# Solution key: smallest bend radius of an X-ray capillary with full guiding

## Question

A channel of width $d$ between two parallel walls in borosilicate glass is bent into a circular arc. Its axis has bend radius $R$. X-rays enter parallel to the axis and fill the whole entrance. Find the smallest $R$ for which every ray is totally reflected at every strike on the outer wall. Evaluate it for a width of 10 µm and a photon energy of 8 keV. (10 marks)

**Premises and conventions**

- Rays are straight lines between reflections and lie in the plane of the bend. The channel is empty and its walls are smooth.
- $O$ is the centre of curvature. The inner wall has radius $r_i=R-d/2$ and the outer wall has radius $r_o=R+d/2$, both measured from $O$.
- The entrance lies along a radius through $O$, so an entering ray is perpendicular to that radius.
- The grazing angle $\theta$ is measured from the wall's tangent. A ray counts as guided if $\theta\le\theta_c$, where $\theta_c$ is the critical angle.
- The bend is long enough for the ray that starts at the inner wall to reach the outer wall.
- The glass is represented by a model medium without absorption, whose electrons respond as free electrons. Its assumed electron density is $n_e=$ 7 × 10²³ cm$^{-3}$. The numerical results belong to this model.

**Critical angle (2 marks)**

For angular frequency $\omega$ the model medium has the refractive index $n$ given by

$$n^2=1-\frac{\omega_p^2}{\omega^2},\qquad \omega_p^2=\frac{n_e e^2}{\varepsilon_0 m_e}.$$

Snell's law for grazing angles reads $\cos\theta=n\cos\theta_t$, where $\theta_t$ is the grazing angle in the glass. The limit $\theta_t=0$ gives $\cos\theta_c=n$, hence

$$\sin\theta_c=\sqrt{1-n^2}=\frac{\hbar\omega_p}{E},$$

with photon energy $E=\hbar\omega$. The model gives $\hbar\omega_p=$ 31.1 eV and $\theta_c=$ 3.88 mrad. The attempt and the mended solution both use this value.

## Attempt: WRONG, contains one faulty line

**W1.** The ray that starts at the inner wall meets the outer wall at the largest grazing angle. It starts at the distance $R-d/2$ from $O$.

**W2.** To reach the outer wall, this ray must move outwards by the channel radius $d/2$. It therefore strikes at the distance

$$\left(R-\frac d2\right)+\frac d2=R$$

from $O$.

**W3.** The starting point, the strike point and $O$ form a right-angled triangle, so

$$\cos\theta=\frac{R-d/2}{R}.$$

**W4.** The requirement $\cos\theta\ge\cos\theta_c$ gives

$$R\ge R_w=\frac{d}{2(1-\cos\theta_c)}\simeq\frac{d}{\theta_c^2}.$$

**W5.** For the given channel the attempt states a minimum radius of 0.663 m. **This answer is wrong.**

## The symptom

Put $R_w$ back into the channel and follow the ray from the inner wall to the outer wall. With $c=\cos\theta_c$, the two wall radii are

$$R_w-\frac d2=\frac d2\,\frac{c}{1-c},\qquad R_w+\frac d2=\frac d2\,\frac{2-c}{1-c}.$$

The right-angled triangle whose corners lie on these walls gives the grazing angle $\theta_w$:

$$\cos\theta_w=\frac{R_w-d/2}{R_w+d/2}=\frac{c}{2-c}.$$

The half-angle identity $\tan^2(\theta/2)=(1-\cos\theta)/(1+\cos\theta)$ turns this into

$$\tan^2\frac{\theta_w}{2}=1-c=2\sin^2\frac{\theta_c}{2}.$$

For small angles this means $\theta_w\simeq\sqrt2\,\theta_c$. In the given channel $\theta_w=$ 5.49 mrad, while $\theta_c=$ 3.88 mrad. The ray that was meant to strike at the critical angle exceeds it, so the attempt's radius fails the attempt's own requirement.

## The faulty line

The fault is in **W2**. The distance $R$ from $O$ belongs to the axis of the channel, where there is no wall. A ray that starts at the inner wall has to cross the full width:

$$\left(R-\frac d2\right)+d=R+\frac d2.$$

The distance $d/2$ belongs to the ray that starts on the axis. That ray strikes with $\cos\theta=R/(R+d/2)$ and is guided if

$$R\ge\frac d2\,\frac{c}{1-c}=c\,R_w.$$

To leading order in $\theta_c$ this is also $d/\theta_c^2$. The attempt has thus found, to that order, the condition for the axial ray, while the rays between the inner wall and the axis strike at larger angles.

Lines W1 and W3 use a sound choice of ray and a sound triangle. With the denominator of W3 replaced by $R+d/2$, the method leads to the right result.

## Mended derivation

**Step 1: grazing angle at the first strike (2 marks).** Let a ray enter at $A$, at the distance $r_0$ from $O$, with $r_i\le r_0<r_o$. It travels perpendicular to $OA$ and strikes the outer wall at $P$. The triangle $OAP$ has its right angle at $A$, so the angle at $O$ has the cosine $r_0/r_o$.

The ray is perpendicular to $OA$, and the wall's tangent at $P$ is perpendicular to $OP$. The angle between ray and tangent therefore equals the angle between $OA$ and $OP$:

$$\cos\theta=\frac{r_0}{r_o}.$$

**Step 2: the steepest ray (1 mark).** At fixed $r_o$, a smaller $r_0$ gives a smaller cosine and a larger $\theta$. The largest angle belongs to $r_0=r_i$, the ray that starts at the inner wall:

$$\cos\theta_{\max}=\frac{r_i}{r_o}=\frac{R-d/2}{R+d/2}.$$

**Step 3: later strikes (2 marks).** Reflection preserves the grazing angle. A line through $P$ at the angle $\theta$ to the tangent passes $O$ at the perpendicular distance

$$r_o\cos\theta=r_0\ge r_i.$$

The reflected ray therefore does not cross the inner wall. For $r_0=r_i$ it touches that wall tangentially, at zero grazing angle. If the bend continues far enough, the ray next strikes the outer wall, again with $\cos\theta=r_0/r_o$. The first strike thus decides whether the ray is guided at all later ones.

**Step 4: the minimum radius (2 marks).** Every ray is guided if and only if $\theta_{\max}\le\theta_c$, that is,

$$\frac{R-d/2}{R+d/2}\ge\cos\theta_c.$$

Multiplying by the positive denominator and collecting the terms in $R$ gives

$$R\,(1-\cos\theta_c)\ge\frac d2\,(1+\cos\theta_c),$$

and therefore

$$\boxed{R_{\min}=\frac d2\,\frac{1+\cos\theta_c}{1-\cos\theta_c}=\frac d2\cot^2\frac{\theta_c}{2}}$$

The expansion for small $\theta_c$ is

$$R_{\min}=\frac{2d}{\theta_c^2}-\frac d3+O(d\,\theta_c^2).$$

The leading term is the required small-angle result:

$$\boxed{R_{\min}\simeq\frac{2d}{\theta_c^2}}$$

Since $\tan x>x$ for $0<x<\pi/2$, the value $2d/\theta_c^2$ lies above $R_{\min}$. A channel bent to this radius therefore guides every ray.

**Step 5: the given channel (1 mark).** The closed formula gives $R_{\min}=$ 1.33 m. The small-angle formula gives 1.33 m, which is larger by 3.33 µm, in agreement with the term $d/3$.

## Size of the error

**Radius.** Dividing the two closed formulas gives

$$\frac{R_{\min}}{R_w}=1+\cos\theta_c,$$

which tends to 2 for small $\theta_c$. In the given channel the attempt's radius is too small by 0.663 m, or 50.0 % of the correct minimum.

Both grazing angles at the outer wall fall as the bend radius $R$ grows, but the ray from the inner wall comes down to $\theta_c$ only at $R_{\min}$, whereas the ray from the axis does so practically at $R_w$. The curves are drawn for the channel width of 10 µm, and the horizontal line marks $\theta_c$ at 8 keV for the model glass with $n_e=$ 7 × 10²³ cm$^{-3}$.

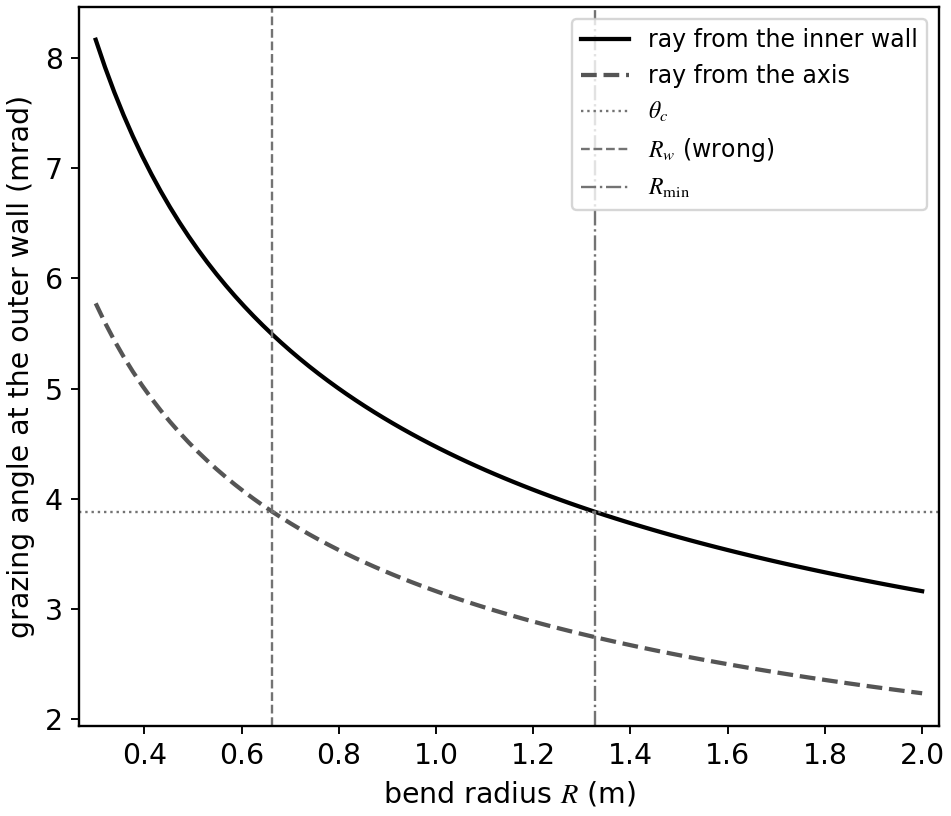

**Rays beyond the critical angle.** At the radius $R_w$, a ray is guided if $r_0\ge r_o\cos\theta_c$. The guided part of the entrance has the width $r_o(1-\cos\theta_c)$. Inserting $r_o=R_w+d/2$ gives the fraction of the entrance width that is not guided:

$$1-\frac{r_o(1-c)}{d}=1-\frac{2-c}{2}=\frac{\cos\theta_c}{2}.$$

In the given channel this is 50.0 % of the width. For an entrance filled uniformly across its width, the same percentage of the incoming rays strikes above the critical angle.

**Reflectance of the steepest ray.** Take the electric field perpendicular to the plane of the bend. The components of the wave vector normal to the wall, divided by the vacuum wavenumber, are

$$s_1=\sin\theta_w,\qquad s_2=\sqrt{n^2-\cos^2\theta_w}=\sqrt{\sin^2\theta_w-\sin^2\theta_c}$$

in the channel and in the glass. Let $\rho$ and $\tau$ be the reflected and transmitted amplitudes for unit incident amplitude. Continuity of the field and of its normal derivative requires

$$1+\rho=\tau,\qquad s_1(1-\rho)=s_2\tau.$$

Eliminating $\tau$ gives the reflectance

$$|\rho|^2=\left(\frac{s_1-s_2}{s_1+s_2}\right)^2.$$

At the attempt's radius, the ray from the inner wall keeps 2.94 % of its power at its first strike. At $R_{\min}$ the same ray strikes at $\theta_c$, where $s_2=0$ and the reflectance is 1.

| Quantity in the model channel | Attempt (wrong) | Mended solution |
|---|---:|---:|
| Small-angle formula | $d/\theta_c^2$ | $2d/\theta_c^2$ |
| Bend radius from the closed formula | 0.663 m | 1.33 m |
| Largest grazing angle at that radius | 5.49 mrad | 3.88 mrad |
| Guided fraction of the entrance width | 50.0 % | 100 % |

**Final answer:** $R_{\min}\simeq 2d/\theta_c^2$, which is 1.33 m for the model channel.